Worst-cell retention in a gain-cell array

A gain cell stores a bit as charge on the gate of a read transistor, and a write transistor isolates this node between accesses. An array keeps its data until its weakest cell fails. We find that time in a model with one capacitor, one leakage path and one random number per cell, solving first one cell, then two, then N.

One cell

The storage node has capacitance C and voltage V. It discharges through the write transistor into a bit line held at 0 V, with the gate at a fixed hold voltage below threshold. Let δ be the deviation of the threshold voltage from its mean over cells. We take the subthreshold law

I = I_h exp[−δ/(nu)] [1 − exp(−V/u)], u = kT/q,  (1)

to hold for every δ. Here q is the elementary charge, k Boltzmann's constant, T the temperature, n the subthreshold slope factor, and I_h the limiting current for V ≫ u of a cell with δ = 0. The model has no other leakage path. A cell is written to V₀ and fails when V reaches V_f, with 0 < V_f < V₀. The quantities C, I_h, n, T, V₀ and V_f are the same in all cells.

The equation C dV/dt = −I separates. Since ln(eˣ − 1) has the derivative 1/(1 − e⁻ˣ), the retention time is

t = t_med exp[δ/(nu)],

t_med = (Cu/I_h) ln{[exp(V₀/u) − 1]/[exp(V_f/u) − 1]}.  (2)

Let δ be Gaussian with standard deviation s, so that δ = sz with z a standard normal variable. Then

ln(t/t_med) = σz, σ = qs/(nkT).  (3)

The retention time is therefore lognormal. It increases with z, and z has median zero, so t_med is its median.

We write φ(z) = exp(−z²/2)/√(2π) for the standard normal density, Φ for its cumulative distribution, and Q(a) = 1 − Φ(a) = ½ erfc(a/√2) for its upper tail. For N cells with independent thresholds, define w = −min(z₁, …, z_N), the number of standard deviations by which the lowest threshold lies below the mean. The shortest retention time obeys

ln(t_min/t_med) = −σw.  (4)

The device parameters enter this ratio through σ, and the array size through the distribution of w.

Two cells

The smallest array with a weakest member has N = 2. The combinations c = (z₁ + z₂)/√2 and d = (z₁ − z₂)/√2 are independent standard normal variables, because they arise from a rotation of z₁ and z₂. In these variables

w = (|d| − c)/√2.

With angle brackets for the average over arrays, ⟨c⟩ = 0 and ⟨|d|⟩ = √(2/π), so

⟨ln(t_min/t_med)⟩ = −σ/√π.  (5)

Completing the square gives ⟨exp(bc)⟩ = exp(b²/2) and ⟨exp(−b|d|)⟩ = 2 exp(b²/2) Q(b). Their product at b = σ/√2 is

⟨t_min⟩/t_med = exp(σ²/2) erfc(σ/2).  (6)

The first factor is the mean of t/t_med for a single cell. The second is the reduction caused by taking the weaker of two.

We define the typical weakest cell by the median of t_min over arrays. The event w ≤ a requires both thresholds to lie at or above −a standard deviations, and has probability Φ(a)². The median a₂ of w thus satisfies Φ(a₂) = 1/√2, which gives a₂ = 0.545. The typical weaker cell has ln(t_min/t_med) = −0.545 σ.

Any number of cells

For N independent cells the same argument gives

P(w ≤ a) = Φ(a)^N.  (7)

Setting this equal to ½ solves the model in closed form. The median of t_min, written t_N, is

t_N = t_med exp(−σa_N), a_N = Q⁻¹(p_N), p_N = 1 − 2^(−1/N),  (8)

where Q⁻¹ is the inverse function of Q.

To extract the dependence on N, shift the integration variable in the tail:

Q(a) = φ(a) ∫₀^∞ exp(−ax − x²/2) dx.  (9)

For a > 0, replacing exp(−ax) by 1 gives Q(a) < ½ exp(−a²/2). The function 1 − 2⁻ˣ is strictly concave and equals x/2 at x = 0 and x = 1, so p_N > 1/(2N) for N ≥ 2. Together these inequalities yield

a_N < √(2 ln N) for N ≥ 2.  (10)

Inserting instead 1 − x²/2 ≤ exp(−x²/2) ≤ 1 into (9) gives

φ(a)(1/a − 1/a³) ≤ Q(a) ≤ φ(a)/a.  (11)

As N → ∞, Np_N tends to ln 2 and a_N grows without bound, so the ratio of the two bounds in (11) tends to 1. With L = ln N, the logarithm of Q(a_N) = p_N becomes

a_N² = 2L − ln(2πa_N²) − 2 ln(ln 2) + o(1),

where o(1) denotes terms that vanish in the limit. Division by a_N² shows that a_N²/(2L) → 1. Hence the general statement for large arrays is

ln(t_N/t_med) ≈ −[qs/(nkT)] √(2 ln N)  (12)

at leading order. By (10), this estimate lies below the median t_N for every N ≥ 2.

Putting a_N² ≈ 2L inside the logarithm and expanding the square root gives the next term:

a_N = √(2L) − [ln(4πL) + 2 ln(ln 2)]/[2√(2L)] + o(1/√L).  (13)

The correction tends to zero as (ln L)/√L. The ratio of t_N to its leading-order estimate therefore tends to 1 at fixed σ.

A 1 Gbit array

Consider a model of a 1 Gbit array with In₂O₃ write transistors, counted as N = 2³⁰ cells, with s = 20 mV at T = 300 K. We assume n = 1.2, C = 1 fF, I_h = 10⁻¹⁸ A, V₀ = 0.8 V and V_f = 0.6 V. The results below belong to this model and are not properties of In₂O₃.

Equations (2) and (3) give t_med = 200 s and σ = 0.645. For a pair of such cells, (5) gives a mean logarithm of −0.364 and (6) gives ⟨t_min⟩/t_med = 0.798. The table compares the closed form with the large-N expressions.

N | a_N from (8) | a_N from (13) | √(2 ln N) | t_N/t_med from (8) | t_N/t_med from (12)
2 | 0.545 | 0.570 | 1.177 | 0.704 | 0.468
2¹⁰ | 3.204 | 3.222 | 3.723 | 0.127 | 0.0907
2²⁰ | 4.836 | 4.845 | 5.266 | 0.0442 | 0.0336
2³⁰ | 6.069 | 6.074 | 6.449 | 0.0200 | 0.0156

For two cells the leading-order exponent is more than twice the true one. For 2³⁰ cells it is too large in magnitude by 6.3 %. The typical weakest cell of that array holds its bit for t_N = 4.00 s, shorter than the median cell by a factor of 50.0. Equation (12) gives 3.13 s, and the two terms of (13) give 3.98 s.

By (8), doubling s squares the ratio t_N/t_med, which then becomes 4.00 × 10⁻⁴. By (2), raising all thresholds by sa_N = 121 mV at the original s and the same hold voltage brings the typical weakest cell up to the former median time. This shift is independent of n and T.

The retention time of the typical weakest cell falls ever more slowly as the array grows, as the plot of t_N against N on logarithmic axes shows for fixed σ = 0.645 and t_med = 200 s. The two terms of (13) nearly reproduce the closed form (8) down to N = 2. The leading-order estimate (12) lies below it throughout and is still only 78 % of t_N at 1 Gbit.

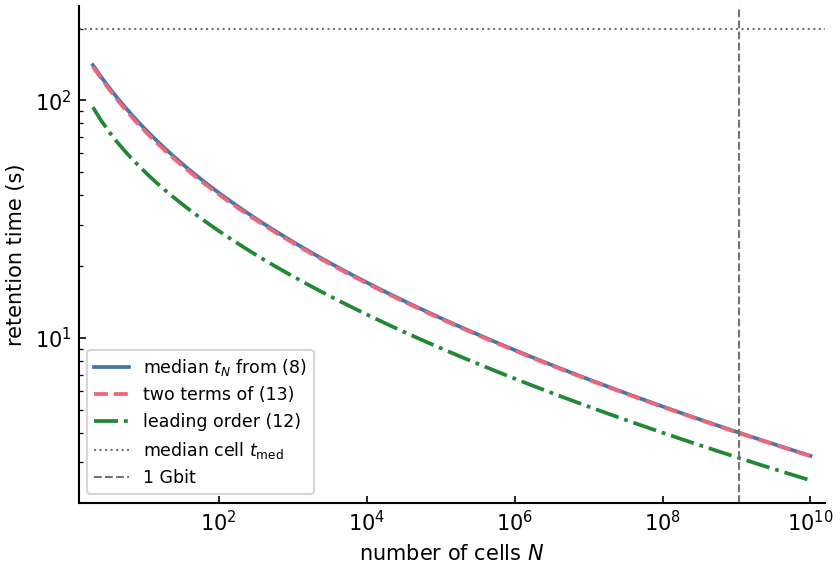

Spread between arrays

The weakest cell varies from one array to the next. Let Y be the required fraction of arrays in which every cell outlasts the refresh interval t_r. From (4) and (7), the longest such interval is

t_r = t_med exp[−σ Q⁻¹(1 − Y^(1/N))].  (14)

Since N(1 − Y^(1/N)) → ln(1/Y), the derivation of (13) carries over with ln(1/Y) in place of ln 2. The leading term √(2 ln N) is thus the same for every fixed Y between 0 and 1, and the required yield first enters in the correction.

For the 1 Gbit model with Y = 0.99, the inverse tail function in (14) equals 6.72 and t_r = 2.63 s, which is shorter than the estimate (12). The fraction of arrays whose weakest cell fails before that estimate follows from (7), and Bernoulli's inequality with (11) bounds it:

1 − Φ(√(2L))^N ≤ N Q(√(2L)) ≤ 1/√(4πL).  (15)

At N = 2³⁰ the fraction is 5.87 % and the bound is 6.19 %. An array refreshed at the interval given by (12) therefore loses a bit with a probability that vanishes for large N at least as fast as 1/√(4π ln N).